Coherent two-phase equilibrium and the Williams point

When two crystalline phases share one continuous lattice, the energy of fitting them together depends on the amounts of both. The equilibrium compositions then depend on the overall composition. This section derives these compositions, the boundaries of the two-phase field and the point at which the field closes. The result is applied to the field between a disordered fcc solution α and an L1₀ ordered phase β, near a congruent ordering point of a Cu–Au model alloy.

1. Premises and conventions

All energies are Helmholtz energies per mole of atoms, and c is the mole fraction of Au. The system is closed, has uniform temperature T and carries no external load. Its equilibrium state therefore minimises the total Helmholtz energy at fixed T and fixed overall composition c₀.

(i) Lattice sites are conserved. Cu and Au exchange places on them, and a site can pass from α to β. The fraction of sites in β is z, with 0 ≤ z ≤ 1.

(ii) The phases form parallel layers, coherent across every interface. Edge effects and interface energy are left out.

(iii) Both phases have the same isotropic elastic constants and the same molar volume V. These quantities do not depend on composition.

(iv) The L1₀ layers contain equal amounts of the two variants whose tetragonal axes lie in the layer plane. They enter through their average in-plane misfit ε relative to α. This misfit is the same in both in-plane directions, small, and independent of composition.

(v) At a given temperature the stress-free energies fα(c) and fβ(c) are quadratic in c with the same second derivative 2a, where a > 0. Their difference has a non-zero slope.

2. The elastic energy

Coherency gives all layers the same in-plane dimensions. Let e be the equal biaxial strain of the α layers, measured from stress-free α. The β layers are then strained by e − ε, measured from their own stress-free state.

The stress normal to the layers is zero. With Young's modulus E and Poisson's ratio ν, the in-plane stress at biaxial strain e is Ye, where Y = E/(1 − ν). Two in-plane directions each contribute Ye²/2, so the energy density is Ye². The average over the stack is

w(e) = Y[(1 − z)e² + z(e − ε)²].

No external force acts in the plane, so e minimises w:

dw/de = 2Y[(1 − z)e + z(e − ε)] = 2Y(e − zε) = 0, hence e = zε.

Inserting this value gives

w = Yε²[(1 − z)z² + z(1 − z)²] = Yε² z(1 − z).

The elastic energy per mole is therefore

A z(1 − z), with A = VYε².   (1)

It vanishes for either single phase and is positive for every mixture. Because it is not linear in z, the energy of transforming one more site depends on how much has transformed already.

3. The chemical energy

By premise (v) the difference fβ − fα is linear in c. Let β be the phase favoured at larger c, and write

fβ − fα = −2aD(c − cₘ), with D > 0.   (2)

This defines D and the composition cₘ at which the two energies are equal. Set

c₁ = cₘ − D/2,  c₂ = cₘ + D/2,  ℓ(c) = fα(c) − a(c − c₁)².

The quadratic terms in ℓ cancel, so ℓ is a straight line. For β,

fβ − ℓ = a(c − c₁)² − 2aD(c − cₘ) = a(c − c₂)².

The last equality follows from (c − c₂)² − (c − c₁)² = −2D(c − cₘ). Hence

fα = ℓ + a(c − c₁)²,  fβ = ℓ + a(c − c₂)².   (3)

The line ℓ touches the first curve at c₁ and the second at c₂, so it is their common tangent. Without elastic energy the two-phase field extends from c₁ to c₂ and has width D.

Let cα and cβ be the phase compositions. Conservation of Au requires

(1 − z)cα + zcβ = c₀.   (4)

Because ℓ is linear, its contribution to the mixture is (1 − z)ℓ(cα) + zℓ(cβ) = ℓ(c₀). This is a constant for the closed system and can be subtracted.

It remains to show that each phase is uniform. For a given amount of Au in a phase, the average of (c − cᵢ)² is at least the square of the average of c − cᵢ, with equality for uniform c. The elastic energy does not depend on composition, so a uniform phase has the lowest total energy. The function to be minimised is therefore

F = (1 − z)a(cα − c₁)² + za(cβ − c₂)² + Az(1 − z),   (5)

subject to (4).

4. The conditions of coherent equilibrium

Introduce a multiplier μ for condition (4) and make

F − μ[(1 − z)cα + zcβ − c₀]

stationary with respect to cα, cβ and z, for 0 < z < 1. The multiplier is the diffusion potential, the chemical potential of Au minus that of Cu, measured from the slope of ℓ.

The two composition derivatives, divided by 1 − z and z, give

2a(cα − c₁) = μ = 2a(cβ − c₂).   (6)

Both phases are therefore displaced by the same amount δ = μ/(2a):

cα = c₁ + δ,  cβ = c₂ + δ,  cβ − cα = D.   (7)

The derivative with respect to z gives

a(cβ − c₂)² − a(cα − c₁)² + A(1 − 2z) − μ(cβ − cα) = 0.   (8)

By (7) the first two terms are aδ² and −aδ², and they cancel. What remains is μD = A(1 − 2z), so

μ = A(1 − 2z)/D,  δ = A(1 − 2z)/(2aD).   (9)

The shift is towards larger c when α is the majority phase, zero at z = 1/2, and towards smaller c when β is the majority phase.

Condition (8) also has a geometrical meaning. The tangents to fα at cα and to fβ at cβ have equal slopes by (6). Their intercepts at c = 0, however, differ by −A(1 − 2z), the β intercept minus the α intercept. The tangents are parallel, and they coincide at z = 1/2. The common-tangent construction is thus replaced by a parallel-tangent construction whose offset depends on z.

5. The minimum and the field boundaries

Stationarity does not yet prove a minimum. To decide this, write p = cα − c₁, q = cβ − c₂ and u = c₀ − c₁. Equation (4) becomes

(1 − z)p + zq = u − zD.

Completing the square gives the identity

(1 − z)p² + zq² = [(1 − z)p + zq]² + z(1 − z)(q − p)².

At fixed z the first term on the right is fixed by conservation. For 0 < z < 1 the second is smallest, namely zero, at p = q. This confirms that (7) minimises the energy over the phase compositions. The minimised energy is

g(z) = a(u − zD)² + Az(1 − z).   (10)

At z = 0 and z = 1 this expression also gives the energies of the single phases. The whole problem is now the minimisation of one quadratic function on 0 ≤ z ≤ 1. Its derivatives are

g′(z) = −2aD(u − zD) + A(1 − 2z),
g″(z) = 2(aD² − A).   (11)

Define the dimensionless ratio

η = A/(aD²).

Suppose first that η < 1. Then g is strictly convex and has a single minimum on the interval. Setting g′ = 0 gives

z = (2aDu − A)/[2(aD² − A)] = (u − ηD/2)/[D(1 − η)].   (12)

This value lies between 0 and 1 precisely when ηD/2 < u < D − ηD/2. For smaller u, g′(0) ≥ 0 and the minimum is at z = 0. For larger u, g′(1) ≤ 0 and the minimum is at z = 1. The coherent two-phase field is therefore

c₁ + A/(2aD) < c₀ < c₂ − A/(2aD),   (13)

and its width is

Δc = D − A/(aD) = D(1 − η).   (14)

Each boundary has moved inward by A/(2aD). For A = 0, equation (12) reduces to z = u/D, the lever rule between c₁ and c₂. For A > 0 it can be written

z − 1/2 = (u/D − 1/2)/(1 − η).

The phase fraction thus departs from one half by 1/(1 − η) times as much as in the stress-free system at the same c₀.

6. Closure of the field: the Williams point

The width (14) goes to zero as η approaches 1. The limiting condition is

A = aD².   (15)

A point of the temperature–composition diagram where (15) holds and the two coherent boundaries meet is a Williams point. By (13) they meet at c₀ = (c₁ + c₂)/2 = cₘ, where the stress-free energies of the two phases are equal.

At η = 1, equation (10) is linear in z, with slope aD(D − 2u). For u < D/2 the minimum is at z = 0, and for u > D/2 it is at z = 1. At u = D/2 the slope vanishes and all values of z have the same energy.

For η > 1, g is strictly concave. Its minimum over the interval lies at an end, so a mixture is never the state of lowest energy. The end values are

g(0) = au²,  g(1) = a(u − D)².

They are equal at u = D/2. As c₀ passes through cₘ, the equilibrium state changes from all α to all β without a two-phase field between them. Within the stated premises, coherent coexistence over a range of compositions thus requires A < aD².

7. Tie lines and the convex hull

In a stress-free binary system at fixed temperature, all tie lines of a two-phase field coincide, and their ends are the field boundaries. Equations (9) and (13) change both properties when 0 < η < 1.

As c₀ enters the field from the α side, z → 0 and δ → A/(2aD). The α composition coincides with the α boundary. The β composition is

cβ = c₂ + A/(2aD),

which lies beyond the β boundary c₂ − A/(2aD) by A/(aD). As z increases, both tie-line ends move to smaller c by (9), although c₀ increases. At every 0 < z < 1, cα is below the lower boundary and cβ is above the upper boundary. A boundary therefore records the overall composition at which the second phase appears or disappears; it does not give the composition of a phase throughout the field.

The energy of the closed system shows the same behaviour. Let F*(c₀) be the minimum of g, still measured from the common tangent. Since g′ = 0 in the field, the change of z makes no first-order contribution, and

dF*/dc₀ = 2a(u − zD) = 2aδ = μ.

From (12), dz/dc₀ = 1/[D(1 − η)]. A second differentiation yields

d²F*/dc₀² = 2a[1 − 1/(1 − η)] = −2aη/(1 − η) < 0.   (16)

The coherent energy is concave throughout the two-phase field. It lies above the common tangent, because F* = aδ² + Az(1 − z) > 0. The lower convex hull of fα and fβ thus gives the stress-free equilibrium and not the coherent one.

The sign in (16) also separates closed from open systems. At fixed c₀ the mixture is a minimum by (11). If μ is imposed by a reservoir instead, the function to be minimised is F* − μc₀. Its second derivative is (16), so a coherent mixture is not a minimum of the open system.

8. The field near a congruent ordering point

The remaining step is to find how D depends on temperature. Let T₀(c) be the temperature at which stress-free α and β of equal composition c have equal energies. Near a congruent maximum at composition c* and temperature T*, take

T₀(c) = T* − κ(c − c*)², with κ > 0.

Let s be the molar entropy of α minus that of β, taken as a positive constant. Since the temperature derivative of fβ − fα is s and this difference vanishes at T₀,

fβ − fα = s[T − T₀(c)] = s[κ(c − c*)² − θ], with θ = T* − T.   (17)

For θ > 0 the difference vanishes at c* ± r, where r = √(θ/κ). Consider the branch on the Cu-rich side, where

cₘ = c* − r.

There the slope of (17) is −2sκr = −2s√(κθ). Premise (v) is applied by giving fα the second derivative 2a and replacing (17) by its linear term about cₘ:

fβ − fα = −2s√(κθ)(c − cₘ).

Comparison with (2) gives

D = s√(κθ)/a.   (18)

The omitted quadratic term is sκ(c − cₘ)². At distance d from cₘ its ratio to the magnitude of the linear term is d/(2r). For η < 1 every tie-line end lies within D of cₘ, since its greatest distance is D(1 + η)/2. Because D/r = sκ/a by (18), the ratio stays below sκ/(2a). If sκ < a, then D < r and all these compositions remain on the Cu-rich side of c*.

Take a, s, κ and A independent of temperature. Equation (18) gives aD² = s²κθ/a, and the Williams condition (15) becomes

θ_W = aA/(s²κ),  T_W = T* − θ_W.   (19)

The composition of this Williams point is

c_W = c* − √(θ_W/κ) = c* − √(aA)/(sκ).   (20)

Equations (18) and (19) also give η = θ_W/θ. For θ > θ_W the coherent boundaries are

c = cₘ ± (D/2)(1 − θ_W/θ),   (21)

with cₘ and D evaluated at the same temperature. For 0 < θ < θ_W the field is absent, and the change from α to β occurs on the curve T₀(c).

The derivative of the width D − A/(aD) with respect to θ at θ_W is s²κ/[a√(aA)]. It is finite and positive, so the two boundaries form a corner at the Williams point. Reflection of the composition axis about c* gives the same results on the Au-rich side. The model thus has two Williams points, both at T_W, one on each side of the congruent composition.

9. Numerical illustration

Consider a model alloy containing disordered fcc and L1₀ alone. Its assumed congruent point is at c* = 0.5 and T* = 680 K. The other assumed parameters are a = 30 kJ/mol, s = 2 J/(mol K), κ = 3000 K, V = 9 cm³/mol, Y = 120 GPa and ε = 0.25 %. All results below belong to this model. The task is to find the equilibrium at T = 640 K and c₀ = 0.382.

Equation (1) gives A = 6.75 J/mol. At this temperature θ = 40 K, and (18) gives D = 0.0231. The comparison energy is aD² = 16 J/mol. Hence η = 0.422, which is below 1, and coherent coexistence is possible. The bound sκ/(2a) on the relative size of the omitted quadratic term is 0.100.

The energies of the stress-free phases are equal at cₘ = 0.3845. The two fields on the Cu-rich side are:

Stress-free field: from 0.3730 to 0.3961, width 0.0231.
Coherent field: from 0.3779 to 0.3912, width 0.0134.

The chosen c₀ lies inside the coherent field. Equation (12) gives an L1₀ fraction z = 0.311, whereas the stress-free lever rule gives 0.390. From (9), the common composition shift is δ = 0.0018, and the phase compositions are

cα = 0.3748,  cβ = 0.3979.

The first lies below the coherent field and the second above it, as derived in Section 7. The diffusion potential exceeds the slope of the common tangent by μ = 111 J/mol.

Finally, (19) and (20) place the Cu-rich Williams point 16.9 K below the congruent temperature, at T_W = 663.1 K and c_W = 0.4250. At this point the coherent fcc + L1₀ field of the model closes.

How does coherency change the width of the two-phase field as the temperature rises towards T_W? The plot shows the Cu-rich field boundaries, measured from cₘ at each temperature, with A = 6.75 J/mol and the assumed values of a, s and κ held fixed. The coherent boundaries lie inside the stress-free ones and meet in a corner at T_W; above it they are replaced by the single transition line c₀ = cₘ, while the stress-free field is still open.

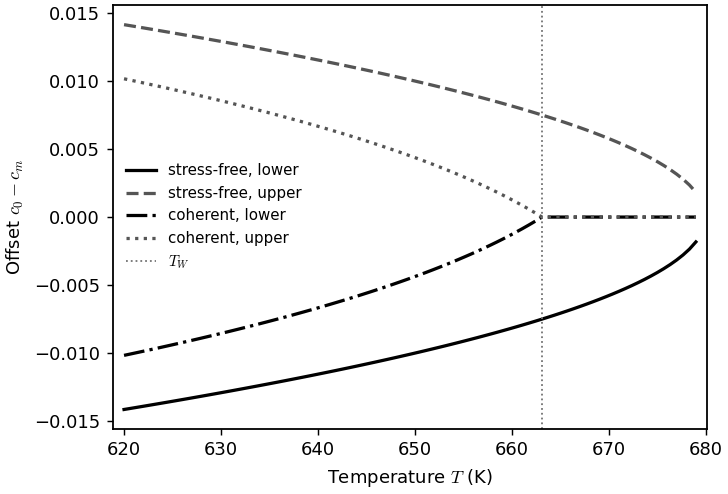

